\section*{Logarithmic self-limitation of immersion Pd on Cu}

\paragraph{Problem.}
A Cu pad is activated by the displacement reaction $\mathrm{Cu}+\mathrm{Pd}^{2+}\to\mathrm{Cu}^{2+}+\mathrm{Pd}$. Let $h(t)$ be the mean deposit thickness (Pd volume per unit pad area), $v=dh/dt$ the growth rate and $\theta$ the fraction of Cu still exposed. The model has three premises: temperature and solution composition at the pad are constant; the rate is proportional to the exposed area of Cu, whose dissolution supplies the electrons; and this area falls exponentially with $h$. With positive constants $v_0$ and $h_0$,
\begin{equation}
\frac{dh}{dt}=v_0\theta,\qquad \theta=e^{-h/h_0},\qquad h(0)=0 .
\label{eq:model}
\end{equation}
(a) Find the dimensionless groups. (b) Solve for $h(t)$. (c) Derive the small and large limits of $t$, $v_0$ and $h_0$ with their leading corrections. (d) Locate the crossovers. (e) Include a finite supply of Pd ions. (f) Evaluate the results for a model bath.

\subsection*{(a) Dimensional analysis}
The four quantities $h$, $t$, $v_0$, $h_0$ involve two dimensions, length and time. By the Buckingham theorem they form two independent groups, which we take as
\begin{equation}
y=\frac{h}{h_0},\qquad x=\frac{t}{\tau}=\frac{v_0t}{h_0},\qquad \tau=\frac{h_0}{v_0}.
\end{equation}
Equation~\eqref{eq:model} becomes $dy/dx=e^{-y}$, which contains no parameter. All baths obeying the premises therefore fall on one curve $y(x)$.

\subsection*{(b) Solution}
Separating variables gives $\int_0^y e^{u}\,du=e^y-1=x$, so that
\begin{equation}
h=h_0\ln\left(1+\frac{v_0t}{h_0}\right),\qquad
\theta=\frac{1}{1+x},\qquad
v=\frac{v_0}{1+x}=\frac{h_0}{t+\tau}.
\label{eq:sol}
\end{equation}
The rate tends to zero while $h$ grows without bound: the self-limitation is a slowing with no final thickness. A target exposed fraction $\theta_a$ is reached at
\begin{equation}
t_a=\tau\left(\frac{1}{\theta_a}-1\right),\qquad h_a=h_0\ln\frac{1}{\theta_a}.
\label{eq:target}
\end{equation}
Doubling a thickness squares $1+x$, so it requires the total time to rise from $\tau x$ to $\tau x(x+2)$.

\subsection*{(c) Limits}
\paragraph{Small $x$: short time, small $v_0$ or large $h_0$.}
For $x<1$ the Taylor series of the logarithm and the geometric series give
\begin{equation}
h=v_0t\left[1-\frac{x}{2}+\frac{x^2}{3}+O(x^3)\right],\qquad
v=v_0\left[1-x+O(x^2)\right].
\label{eq:small}
\end{equation}
The leading growth is linear in $t$ and independent of $h_0$. The first correction to $h$ is $-(v_0t)^2/(2h_0)$, which vanishes as $h_0\to\infty$ at fixed $v_0t$.

\paragraph{Large $x$: long time, large $v_0$ or small $h_0$.}
For $x>1$ write $\ln(1+x)=\ln x+\ln(1+1/x)$ and expand in $1/x$:
\begin{equation}
h=h_0\left[\ln x+\frac{1}{x}-\frac{1}{2x^2}+O(x^{-3})\right],\qquad
v=\frac{h_0}{t}\left[1-\frac{1}{x}+O(x^{-2})\right].
\label{eq:large}
\end{equation}
The rate decays as $h_0/t$, independently of $v_0$. As $t\to\infty$ or $v_0\to\infty$ the thickness diverges logarithmically, each further factor of ten adding $h_0\ln 10$ in the limit. As $h_0\to0$ at fixed $v_0t$, the thickness instead vanishes as $h_0\ln(v_0t/h_0)$, with first correction $h_0^2/(v_0t)$.

\paragraph{Two pads.}
If two pads share $h_0$ and $t$ but have initial rates $v_0$ and $kv_0$ with $k>1$, their thicknesses differ by
\begin{equation}
\Delta h=h_0\ln\frac{1+kx}{1+x}<h_0\ln k .
\end{equation}
Their thickness ratio $\ln(1+kx)/\ln(1+x)$ tends to $k$ at small $x$ and to 1 at large $x$.

\subsection*{(d) Crossovers}
The rate asymptotes $v_0$ and $h_0/t$ meet at $x=1$. According to which parameter is varied, this is $t=h_0/v_0$, $v_0=h_0/t$ or $h_0=v_0t$. There $\theta=1/2$, $v=v_0/2$ and $h=h_0\ln2$.

The thickness asymptotes $y=x$ and $y=\ln x$ do not meet, because $x-\ln x\ge1$. We locate the thickness crossover through the local exponent instead. Differentiating Eq.~\eqref{eq:sol},
\begin{equation}
S\equiv\frac{\partial\ln h}{\partial\ln t}=\frac{\partial\ln h}{\partial\ln v_0}
=\frac{x}{(1+x)\ln(1+x)},\qquad
\frac{\partial\ln h}{\partial\ln h_0}=1-S .
\end{equation}
Since $S=(1-e^{-y})/y=\int_0^1e^{-yu}\,du$, it falls monotonically from 1 to 0. Inserting Eqs.~\eqref{eq:small} and \eqref{eq:large} into $S=vt/h$ gives
\begin{equation}
S=1-\frac{x}{2}+O(x^2),\qquad
S=\frac{1}{\ln x}\left[1-\frac{1+1/\ln x}{x}+O(x^{-2})\right]
\end{equation}
for small and large $x$ respectively. The thickness is equally sensitive to $v_0$ and $h_0$ when $S=1/2$, that is, when $1-e^{-y}=y/2$. The positive root is $y_*=1.59$, so $x_*=3.92$. Beyond $x_*$, a small relative change of $h_0$ alters $h$ more than the same relative change of $v_0$.

\subsection*{(e) Finite supply of ions}
Replace the premise of constant composition at the pad by the following. The ions cross a layer of thickness $\delta$ by quasi-steady diffusion with coefficient $D$, from a constant bulk concentration $c_b$ to a laterally uniform surface concentration $c_s$. The reaction is first order in $c_s$, and $v_0$ denotes the rate on bare Cu at $c_s=c_b$. With $V_m$ the molar volume of the deposit, Fick's law and the balance of Pd give
\begin{equation}
v=v_0\theta\,\frac{c_s}{c_b}=v_D\left(1-\frac{c_s}{c_b}\right),\qquad
v_D=\frac{V_mDc_b}{\delta}.
\end{equation}
Eliminating $c_s$ yields $1/v=e^y/v_0+1/v_D$. The new velocity adds one group, the Damk\"ohler number $B=v_0/v_D$, and integration gives
\begin{equation}
\frac{dx}{dy}=e^y+B,\qquad x=e^y-1+By .
\label{eq:supply}
\end{equation}
The initial rate is now $v_0/(1+B)$, and the time to reach a thickness $h$ is lengthened by $\tau By=h/v_D$.

\paragraph{Small $B$ at fixed $x$.}
Put $y=\ln(1+x)+By_1$ in Eq.~\eqref{eq:supply}. The terms of order $B$ require $(1+x)y_1+\ln(1+x)=0$, so
\begin{equation}
y=\ln(1+x)\left[1-\frac{B}{1+x}\right]+O(B^2).
\label{eq:smallB}
\end{equation}

\paragraph{Large $B$ at fixed $s=x/B=v_Dt/h_0$.}
Equation~\eqref{eq:supply} reads $y=s-(e^y-1)/B$. One iteration gives
\begin{equation}
y=s-\frac{e^s-1}{B}+O(B^{-2}),
\label{eq:largeB}
\end{equation}
whose leading term is diffusion-limited growth, $h=v_Dt$.

\paragraph{Crossover.}
For $B<1$ the surface term $e^y$ in $dx/dy$ exceeds the transport term $B$ from the start. For $B>1$ it overtakes the transport term at
\begin{equation}
y_c=\ln B,\qquad x_c=B-1+B\ln B .
\label{eq:cross}
\end{equation}

\paragraph{Long time at fixed $B$.}
Because $y\le\ln(1+x)$, the ratio $By/x$ tends to zero. Iterating $y=\ln(x+1-By)$ and using $dy/dx=1/(x+1+B-By)$ gives
\begin{equation}
y\simeq\ln x+\frac{1-B\ln x}{x},\qquad
v\simeq\frac{h_0}{t}\left[1+\frac{B\ln x-1-B}{x}\right],
\end{equation}
with remainders of order $(\ln x/x)^2$ in $y$ and in the bracket. The logarithmic thickness and the rate $h_0/t$ thus survive at every finite $B$.

\subsection*{(f) Numbers}
Take the assumed parameters $v_0=0.1$ nm/s and $h_0=2$ nm; all results below belong to this model bath. The rate crossover lies at $\tau=20$ s and the thickness crossover at $x_*\tau=78.4$ s. For $B=0$, Eq.~\eqref{eq:sol} gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $x$ & $h$ (nm) & $\theta$ & $v$ (pm/s) & $S$\\
\hline
2 & 0.100 & 0.1906 & 0.909 & 90.9 & 0.954\\
20 & 1 & 1.386 & 0.500 & 50 & 0.721\\
200 & 10 & 4.796 & 0.0909 & 9.09 & 0.379\\
2000 & 100 & 9.230 & 0.0099 & 0.990 & 0.215\\
\hline
\end{tabular}
\end{center}

The first two terms of Eq.~\eqref{eq:small} give 0.1900 nm at 2 s, and those of Eq.~\eqref{eq:large} give 4.805 nm at 200 s. Both agree with the table to within one percent.

For an activation target $\theta_a=0.1$, Eq.~\eqref{eq:target} gives $t_a=180$ s and $h_a=4.61$ nm. Twice this thickness takes 1980 s. Two pads with $k=2$ have a thickness ratio of 1.91 at 2 s and 1.27 at 200 s, and their difference stays below $h_0\ln k=1.39$ nm.

For the ion supply, assume $D=1000$ $\mu$m$^2$/s, $c_b=0.2$ mol/m$^3$ and $V_m=9$ cm$^3$/mol, and compare two assumed layer thicknesses for a dip of 60 s. At $B=0$ this dip deposits 2.77 nm.

With $\delta=10$ $\mu$m, $B=0.556$, so the surface term is the larger throughout. The root of Eq.~\eqref{eq:supply} gives $h=2.41$ nm, against 2.39 nm from Eq.~\eqref{eq:smallB}. The activation target is reached after 206 s.

With $\delta=100$ $\mu$m, $B=5.56$, and Eq.~\eqref{eq:cross} places the crossover at 282 s, after the dip has ended. The root gives $h=0.881$ nm, against 0.822 nm from Eq.~\eqref{eq:largeB}. The activation target is reached after 436 s, at the same thickness $h_a$, since $\theta$ is fixed by $h/h_0$.

A slower ion supply delays the growth but leaves its logarithmic form intact: plotted against $t$ on a logarithmic axis, all three thickness curves approach the same straight line, which rises by $h_0\ln 10=4.61$ nm per decade. The curves follow Eq.~\eqref{eq:supply} with $v_0=0.1$ nm/s and $h_0=2$ nm, for $B=0$, $B=0.556$ ($\delta=10$ $\mu$m) and $B=5.56$ ($\delta=100$ $\mu$m). They cross the horizontal line $h_a$ at the three activation times found above, and the vertical line marks the rate crossover $t=\tau$ for $B=0$.

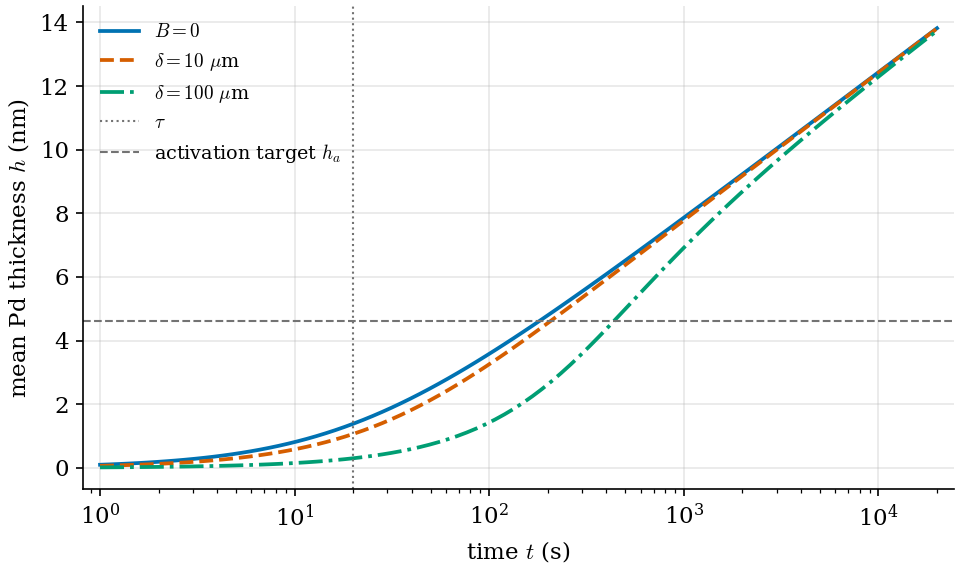

